Magnetic-dipole line strengths in a ³Σ molecule

Conventions. The molecule has spin S = 1 and rotational angular momentum N, with J = N + S; angular momenta are in units of ħ. The magnetic moment is μ = −2μ_B S. A Hund's case (b) state is |N J M⟩, with N ≥ 1. The line strength of a pair of levels is the sum of |⟨i|μ_k|f⟩|² over all M, M′ and over k = x, y, z. It equals 4μ_B² s(J,J′), where s is the same sum for the spin operator S_k. N± denotes the line between J = N and J = N ± 1 at fixed N.

PROBLEM 1. The diagonal terms

Find s(J,J) for the three levels of a given N, and the total non-resonant strength S₀(N).

Solution. Within one level the projection theorem replaces S by gJ. Squaring N = J − S gives 2J·S = J² + S² − N², so for J > 0

g = [J(J+1) + 2 − N(N+1)] / [2J(J+1)].

Hence
J = N+1: g = 1/J
J = N: g = 1/[J(J+1)]
J = N−1: g = −1/(J+1)

Comment: the last sign drops out here, but it decides Problem 4.

The sum of |⟨JM|J_k|JM′⟩|² over M, M′ and k is the trace of J², which is J(J+1)(2J+1). Therefore s(J,J) = g²J(J+1)(2J+1), or

s(N+1,N+1) = (N+2)(2N+3)/(N+1)
s(N,N) = (2N+1)/[N(N+1)]
s(N−1,N−1) = (N−1)(2N−1)/N

For N = 1 the last level has J = 0. Its diagonal term vanishes, as the formula says. Adding the three and multiplying by 4μ_B² gives

S₀(N) = 8μ_B² (N²+N+1)(2N+1)/[N(N+1)].

PROBLEM 2. The fine-structure lines without 6j symbols

Find S(N+) and S(N−), and check the total.

Solution. The operator S acts on spin alone, so it commutes with N² and cannot change N. Summing over every final state of the same N is then a complete sum:

Σ_J′ s(J,J′) = S(S+1)(2J+1) = 2(2J+1).

Comment: a vector operator changes J by at most 1. The top level J = N+1 therefore reaches itself and J = N, and nothing else. One subtraction gives the line:

s(N+1,N) = 2(2N+3) − (N+2)(2N+3)/(N+1) = N(2N+3)/(N+1).

The bottom level J = N−1 works the same way:

s(N−1,N) = 2(2N−1) − (N−1)(2N−1)/N = (N+1)(2N−1)/N.

With the factor 4μ_B²,

S(N+) = 4μ_B² N(2N+3)/(N+1)
S(N−) = 4μ_B² (N+1)(2N−1)/N

Check: over all ordered pairs, s adds up to the trace of S² on 3(2N+1) states, which is 6(2N+1). Each line occurs in both orders and each diagonal term once, so

2[S(N+) + S(N−)] + S₀(N) = 24μ_B² (2N+1).

PROBLEM 3. What spin-spin coupling mixes

Take, in frequency units,

H = B N² + (2λ/3)(3S_n² − S²),

where S_n is the spin component along the molecular axis, with eigenvalue Σ. Spin-rotation coupling and centrifugal distortion are left out of this model. Find the mixing at given J.

Solution. For Σ = ±1 the second term is 2λ/3; for Σ = 0 it is 2λ/3 − 2λ. Thus H = B N² + 2λ/3 − 2λP, where P projects on Σ = 0. The constant 2λ/3 shifts all levels equally and is dropped.

Comment: P is fixed by one expectation value. At given J and M there is one state with Σ = 0. It has definite parity, so it is either the N = J state or a combination of N = J−1 and N = J+1. Since N has no component along the axis, J_n = S_n. The axial part of J·S is then zero for Σ = 0, and the transverse part changes Σ. Hence ⟨N²⟩ = J(J+1) + 2. This differs from J(J+1), so the N = J state is excluded and stays unmixed.

Let w be the weight of N = J−1 in the Σ = 0 state. Then

wJ(J−1) + (1−w)(J+1)(J+2) = J(J+1) + 2, so w = J/(2J+1).

With phases chosen to make both amplitudes positive, the block of H has

H₁₁ = BJ(J−1) − 2λJ/(2J+1)
H₂₂ = B(J+1)(J+2) − 2λ(J+1)/(2J+1)
H₁₂ = −2λ√[J(J+1)]/(2J+1)

where index 1 is N = J−1 and index 2 is N = J+1. The mean of the two levels is B(J²+J+1) − λ, and their separation is

W = 2√[(B−λ)² + 4B²J(J+1)].

Take λ > 0 and H₂₂ > H₁₁. The states are

lower: cosθ |J−1⟩ + sinθ |J+1⟩
upper: −sinθ |J−1⟩ + cosθ |J+1⟩

with

sin2θ = 4λ√[J(J+1)] / [(2J+1)W]
cos2θ = [2B(2J+1) − 2λ/(2J+1)] / W

PROBLEM 4. The borrowed strengths

Find the strengths of the ΔN = 2 lines, labelling each mixed state by the N it tends to as λ → 0.

Solution. The operator S keeps N and changes J by at most 1, which allows three kinds of line.

(a) Lower to upper state at the same J. The operator S keeps N, so the two components contribute separately:

⟨lower|S|upper⟩ = sinθ cosθ (g₂ − g₁)⟨J⟩, with g₁ = 1/J and g₂ = −1/(J+1).

Comment: had the two g values been equal, mixing would have produced no line. Their opposite signs make the contributions add, with |g₂ − g₁| = (2J+1)/[J(J+1)]. Then

S_a = μ_B² sin²2θ (2J+1)³/[J(J+1)] = 16μ_B² (2J+1) λ²/W².

Here W is the line frequency itself.

(b) Lower state of J to the unmixed level N′ = J′ = J+1. Its |J+1⟩ component carries the whole amplitude, so the line is a fraction of S(N−) at N = J+1:

S_b = sin²θ · 4μ_B² (J+2)(2J+1)/(J+1).

(c) Upper state of J to the unmixed level N′ = J′ = J−1, for J ≥ 2. Its |J−1⟩ component carries the whole amplitude, so the line is a fraction of S(N+) at N = J−1:

S_c = sin²θ · 4μ_B² (J−1)(2J+1)/J.

For λ/B → 0 at fixed J, W → 2B(2J+1) and sin²θ → J(J+1)λ²/[B²(2J+1)⁴]. Hence

S_a → [4/(2J+1)] μ_B² (λ/B)²
S_b → [4J(J+2)/(2J+1)³] μ_B² (λ/B)²
S_c → [4(J−1)(J+1)/(2J+1)³] μ_B² (λ/B)²

The amplitude is linear in λ/B, and the strength is quadratic.

PROBLEM 5. The O₂ pair of lines

A model rotor for O₂ obeys the H of Problem 3. Its two lines are given at ν₁ = 425 GHz and ν₂ = 487 GHz. As premises, both start from the lower J = 2 state (N = 1); ν₁ ends on N = 3, J = 2 and ν₂ on N = 3, J = 3; and 0 < λ < 2B. Find B, λ and both strengths, and locate the levels' lost strength.

Solution. The first line is the separation W at J = 2. The second runs from the lower state, at 7B − λ − ν₁/2, to the unmixed level at 12B:

ν₁ = 2√[(B−λ)² + 24B²]
ν₂ = 5B + λ + ν₁/2

Put k = ν₂ − ν₁/2. Then λ = k − 5B, and the first equation becomes 60B² − 12kB + k² − ν₁²/4 = 0, with roots

B = [6k ± √(15ν₁² − 24k²)]/60.

Comment: two frequencies leave two candidates. The minus sign gives λ/B = 18.6, which violates λ < 2B. The plus sign gives B = 43.3 GHz and λ = 58.2 GHz, so λ/B = 1.34. These are constants of the model.

The weight of N = 3 in the lower state is sin²θ = 0.0183. Problem 4 at J = 2 gives

line at 425 GHz: S_a = 80μ_B² λ²/ν₁² = 1.50 μ_B²
line at 487 GHz: S_b = (80/3)μ_B² sin²θ = 0.488 μ_B²

Their ratio is S_a/S_b = 3.07. The quadratic limits would give 1.44 μ_B² and 0.462 μ_B².

Comment: "borrowed" can be audited. The complete sum of Problem 2 holds for the mixed state too, so all strengths from the lower J = 2 state, its diagonal term included, add up to 8(2J+1)μ_B² = 40μ_B². Two terms exist without mixing:

diagonal: 120μ_B² (cos²θ/2 − sin²θ/3)², which falls from 30μ_B² by 1.80 μ_B²
line to N = 1, J = 1: 10μ_B² cos²θ, which falls from 10μ_B² by 0.183 μ_B²

The two losses add up to S_a + S_b = 1.99 μ_B². For this state, the non-resonant term is the larger lender.

λ/B is varied from 0 to 2 in the plot of these gains and losses, with the lower J = 2 state held as the starting level; the vertical line marks the O₂ model at λ/B = 1.34. All four grow with λ/B, and the diagonal term remains the larger lender throughout.

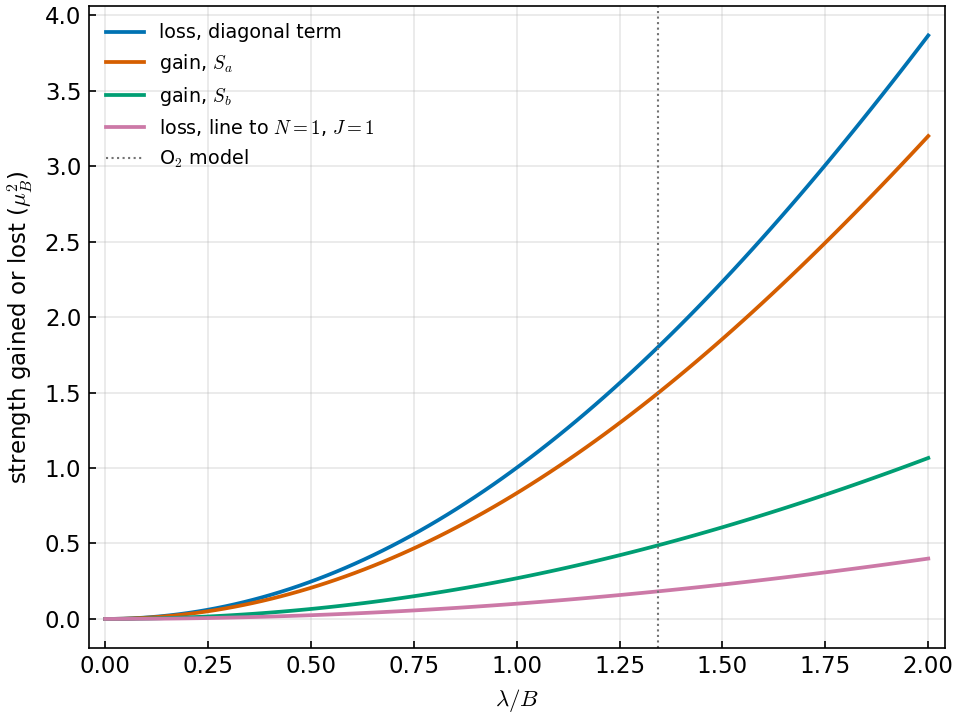

